# Hydroxyl in silicon dioxide grown by diffusion-limited wet oxidation

**Conventions for all problems.** The oxide occupies $0\le z\le x(t)$, with $z=0$ at the gas surface and $z=x$ at the silicon. New oxide forms at $z=x$, so each element of existing oxide keeps its $z$. $C$ is the concentration of molecular water in the oxide and $S=[\mathrm{OH}]$ that of hydroxyl groups, both as numbers per volume.

**Premises.**

1. Molecular water alone moves, with a constant diffusivity $D$.
2. The reaction $\mathrm{H_2O}+\text{Si–O–Si}\rightleftharpoons 2\,\mathrm{SiOH}$ is in equilibrium at every depth. The species are ideally dilute, and the concentration of bridging oxygen is treated as constant.
3. Water at the gas surface obeys Henry's law, $C(0)=C_0=Hp$, where $p$ is the water vapour pressure.
4. Silicon is oxidised by $\mathrm{Si}+2\,\mathrm{H_2O}\to\mathrm{SiO_2}+2\,\mathrm{H_2}$, and the hydrogen leaves without reacting with the oxide.
5. Temperature and pressure are constant, and $x=0$ at $t=0$.

## Problem 1. Hydroxyl at the gas surface

Relate $S$ to $C$, and find how the surface value $S_0=S(0)$ depends on $p$.

**Solution.** One water molecule yields two hydroxyl groups, so the law of mass action contains the square of $S$. With the constant concentration of bridging oxygen absorbed into $K$,

$$\frac{S^2}{C}=K,\qquad S=\sqrt{KC}.$$

$K$ has the dimension of a concentration. Henry's law then gives

$$S_0=\sqrt{KC_0}=\sqrt{KHp}.$$

A fourfold pressure multiplies $C_0$ by 4 and $S_0$ by 2.

## Problem 2. The depth profile

Let the interface consume water at the rate $kC(x)$ per area. Neglect the change of the stored water with time. Find $C(z)$ and $S(z)$ in the diffusion limit $kx/D\to\infty$.

**Solution.** A hydroxyl group holds half a water molecule. The balance of dissolved water is therefore

$$\frac{\partial}{\partial t}\left(C+\frac S2\right)=D\,\frac{\partial^2C}{\partial z^2}.$$

Hydroxyl appears on the left because it stores water, but not on the right because it does not move. Without the storage term, $\partial^2C/\partial z^2=0$, and $C$ is linear in $z$.

The flux through the oxide equals the consumption at the interface:

$$\frac{D\,[C_0-C(x)]}{x}=kC(x),\qquad C(x)=\frac{C_0}{1+kx/D}.$$

In the diffusion limit $C(x)\to0$, so

$$C(z)=C_0\left(1-\frac zx\right).$$

Local equilibrium converts this line into

$$\boxed{S(z)=S_0\sqrt{1-\frac zx}}$$

The square root comes from the two hydroxyl groups formed per water molecule.

Hydroxyl keeps a larger part of its surface value than molecular water at every depth inside the oxide, and its curve flattens toward the silicon, where $S$ falls ever more steeply with depth. The relative depth $z/x$ is plotted upwards, from the gas surface at the bottom to the silicon at the top, against $S/S_0$ and $C/C_0$ in the diffusion limit, with the change of stored water neglected.

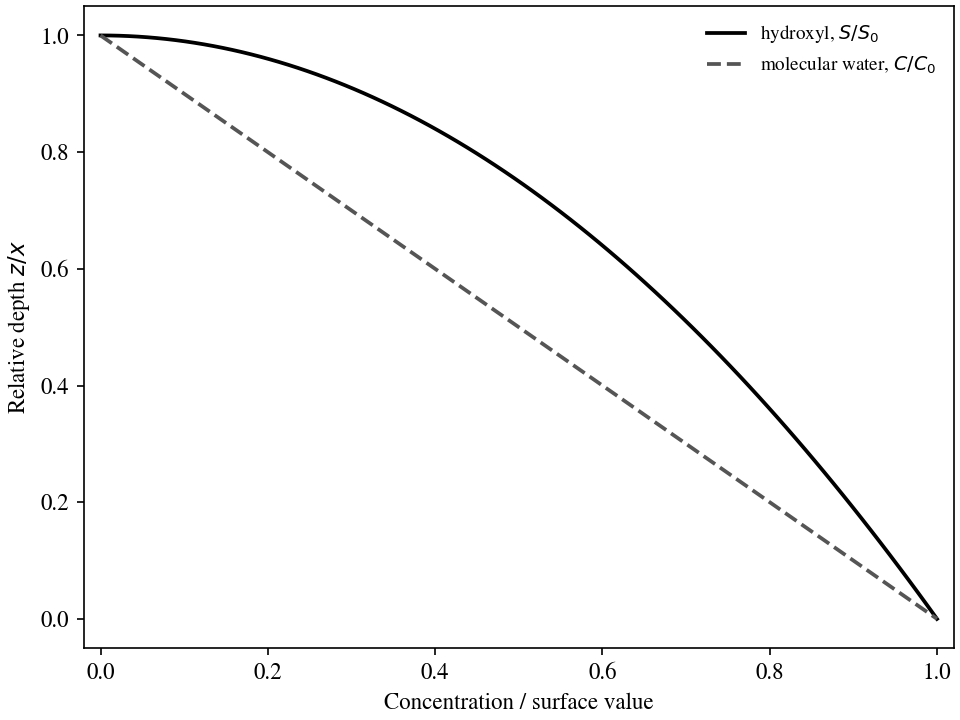

## Problem 3. Areal hydroxyl

Find the number $Q$ of hydroxyl groups per area of oxide, their mean concentration, and the share held in the outer half of the film.

**Solution.** With $u=z/x$,

$$Q=\int_0^xS\,dz=S_0x\int_0^1\sqrt{1-u}\,du=\frac23\,S_0x.$$

The mean concentration is $Q/x=\tfrac23S_0$. The part between $u=0$ and $u=\tfrac12$ has the share

$$\frac{\int_0^{1/2}\sqrt{1-u}\,du}{\int_0^1\sqrt{1-u}\,du}=1-\left(\frac12\right)^{3/2},$$

which equals 0.646.

The areal number of water molecules stored as hydroxyl is $Q/2=\tfrac13S_0x$.

## Problem 4. The parabolic constant

Let $N$ be the number of $\mathrm{SiO_2}$ formula units per volume of oxide. Find $B$ in $x^2=Bt$. Explain why $B$ is proportional to $p$ although $S_0$ is proportional to $\sqrt p$, and find how $Q$ depends on $p$ at fixed time.

**Solution.** Each formula unit requires two water molecules, so a unit volume of new oxide consumes $N_1=2N$ of them. The flux $J=DC_0/x$ arriving at the silicon gives

$$N_1\frac{dx}{dt}=\frac{DC_0}{x}.$$

Integration from $x=0$ at $t=0$ gives

$$x^2=Bt,\qquad \boxed{B=\frac{2DC_0}{N_1}=\frac{2DHp}{N_1}}$$

The same flux can be written in terms of hydroxyl. Since $C=S^2/K$,

$$J=-D\frac{dC}{dz}=-\frac{2DS}{K}\frac{dS}{dz}.$$

The profile of Problem 2 has the slope

$$\frac{dS}{dz}=-\frac{S_0}{2x\sqrt{1-z/x}}.$$

The slope diverges at the silicon, but its product with $S$ is the constant $-S_0^2/(2x)$. Hence

$$J=\frac{DS_0^2}{Kx}=\frac{DC_0}{x}.$$

The flux contains the square of $S_0$, and $S_0^2$ is proportional to $p$. This reconciles the two pressure laws.

At fixed thickness, $Q$ varies as $S_0$, hence as $\sqrt p$. At fixed time, the thickness $x=\sqrt{Bt}$ contributes a second factor $\sqrt p$:

$$Q=\frac23\,S_0\sqrt{Bt}\;\propto\;p.$$

## Problem 5. The cost of neglecting storage

Restore the storage term of Problem 2 to first order in $C_0/N_1$ and $S_0/N_1$. Keep $C(x)=0$, and find the corrected parabolic constant $B'$.

**Solution.** Set $u=z/x(t)$, $C=C_0c(u)$ and $S=S_0\sqrt{c(u)}$. At fixed $z$, $\partial u/\partial t=-u\,\dot x/x$, and parabolic growth gives $x\dot x=B'/2$. The balance becomes

$$DC_0\,c''=-\frac{B'}{2}\,u\,\frac{d}{du}\left(C_0c+\frac{S_0}{2}\sqrt c\right).$$

The right side is already of first order relative to $DC_0$. There $B'$ may be replaced by $B=2DC_0/N_1$ and $c$ by $1-u$:

$$c''=\frac{u}{N_1}\left(C_0+\frac{S_0}{4\sqrt{1-u}}\right).$$

Multiply by $u$ and integrate from 0 to 1. With $c(0)=1$ and $c(1)=0$, the left side gives $[uc'-c]_0^1=c'(1)+1$. On the right,

$$\int_0^1u^2\,du=\frac13,\qquad \int_0^1\frac{u^2\,du}{\sqrt{1-u}}=\frac{16}{15}.$$

Therefore

$$-c'(1)=1-\eta,\qquad \eta=\frac{1}{N_1}\left(\frac{C_0}{3}+\frac{4S_0}{15}\right).$$

Both $C$ and $S$ vanish at the interface, so the flux arriving there is spent on oxidation:

$$N_1\dot x=-\frac{DC_0\,c'(1)}{x},\qquad B'=B(1-\eta).$$

The full first-order profile, with $v=1-u$, is

$$c=v\left[1-\frac{C_0}{6N_1}(1-v)(2-v)-\frac{S_0}{15N_1}\left(4-5\sqrt v+v^{3/2}\right)\right].$$

Both functions of $v$ in the bracket decrease from $v=0$ to $v=1$, where they vanish. The relative lowering of $C$ is thus greatest as the silicon is approached, where it tends to $\eta$. Since $S\propto\sqrt C$, the relative lowering of $S$ is at most $\eta/2$ to this order.

The proportionality of $B$ to $p$ and the square-root profile therefore belong to the limit $\eta\to0$. At finite $\eta$, the hydroxyl term lowers $B'/p$ by a fraction that grows as $\sqrt p$.

## Problem 6. A film of one micrometre

An oxide has grown to 1000 nm in water vapour at 0.2 atm and 1100 °C. Use a model oxide with these assumed parameters at that temperature:

| Assumed parameter | Value |
|---|---|
| Henry constant $H$ | 10¹⁸ cm$^{-3}$ atm$^{-1}$ |
| Equilibrium constant $K$ | 4 × 10²¹ cm$^{-3}$ |
| Diffusivity $D$ of molecular water | 3 × 10⁻⁸ cm$^2$ s$^{-1}$ |
| Formula units per volume $N$ | 2.2 × 10²² cm$^{-3}$ |

Find the hydroxyl profile, $Q$, $B$, the growth time, and the storage correction. The numerical results are those of the model.

**Solution.** The surface concentrations are

- $C_0=Hp=$ 2.00 × 10¹⁷ cm$^{-3}$,
- $S_0=\sqrt{KC_0}=$ 2.83 × 10¹⁹ cm$^{-3}$.

The profiles of Problem 2 give

| Depth $z$ (nm) | $C$ (cm$^{-3}$) | $S$ (cm$^{-3}$) |
|---|---|---|
| 0 | 2.00 × 10¹⁷ | 2.83 × 10¹⁹ |
| 250 | 1.50 × 10¹⁷ | 2.45 × 10¹⁹ |
| 500 | 1.00 × 10¹⁷ | 2.00 × 10¹⁹ |
| 750 | 5.00 × 10¹⁶ | 1.41 × 10¹⁹ |
| 1000 | 0 | 0 |

At three quarters of the depth, molecular water has fallen to one quarter of its surface value, but hydroxyl to one half.

The areal hydroxyl is

$$Q=\frac23\,S_0x,$$

which equals 1.89 × 10¹⁵ cm$^{-2}$. The areal molecular water is $C_0x/2$. The ratio of water stored as hydroxyl to molecular water is therefore $2S_0/(3C_0)=$ 94.3. The immobile form holds more of the water, while the mobile form carries all of the flux.

With $N_1=2N=$ 4.40 × 10²² cm$^{-3}$, the parabolic constant is $B=2DC_0/N_1=$ 27.3 nm$^2$ s$^{-1}$. The growth time is $t=x^2/B=$ 3.67 × 10⁴ s.

Two premises can be checked within the model:

- **Storage.** The correction of Problem 5 is $\eta=$ 0.0173 %. It lowers $B$ by this fraction and $S$ by at most half of it.
- **Bridging oxygen.** The oxide has $2N$ bridging oxygen atoms per volume before the reaction, and each pair of hydroxyl groups uses one. The fraction used at the gas surface, where $S$ is greatest, is $S_0/(4N)=$ 0.0321 %.

At four times the pressure and the same thickness, $S_0$ and $Q$ double, $B$ becomes four times as large, and the growth time falls to one quarter. At four times the pressure and the same time, the thickness doubles and $Q$ becomes four times as large. These factors hold with the storage term neglected, as in Problems 2 to 4.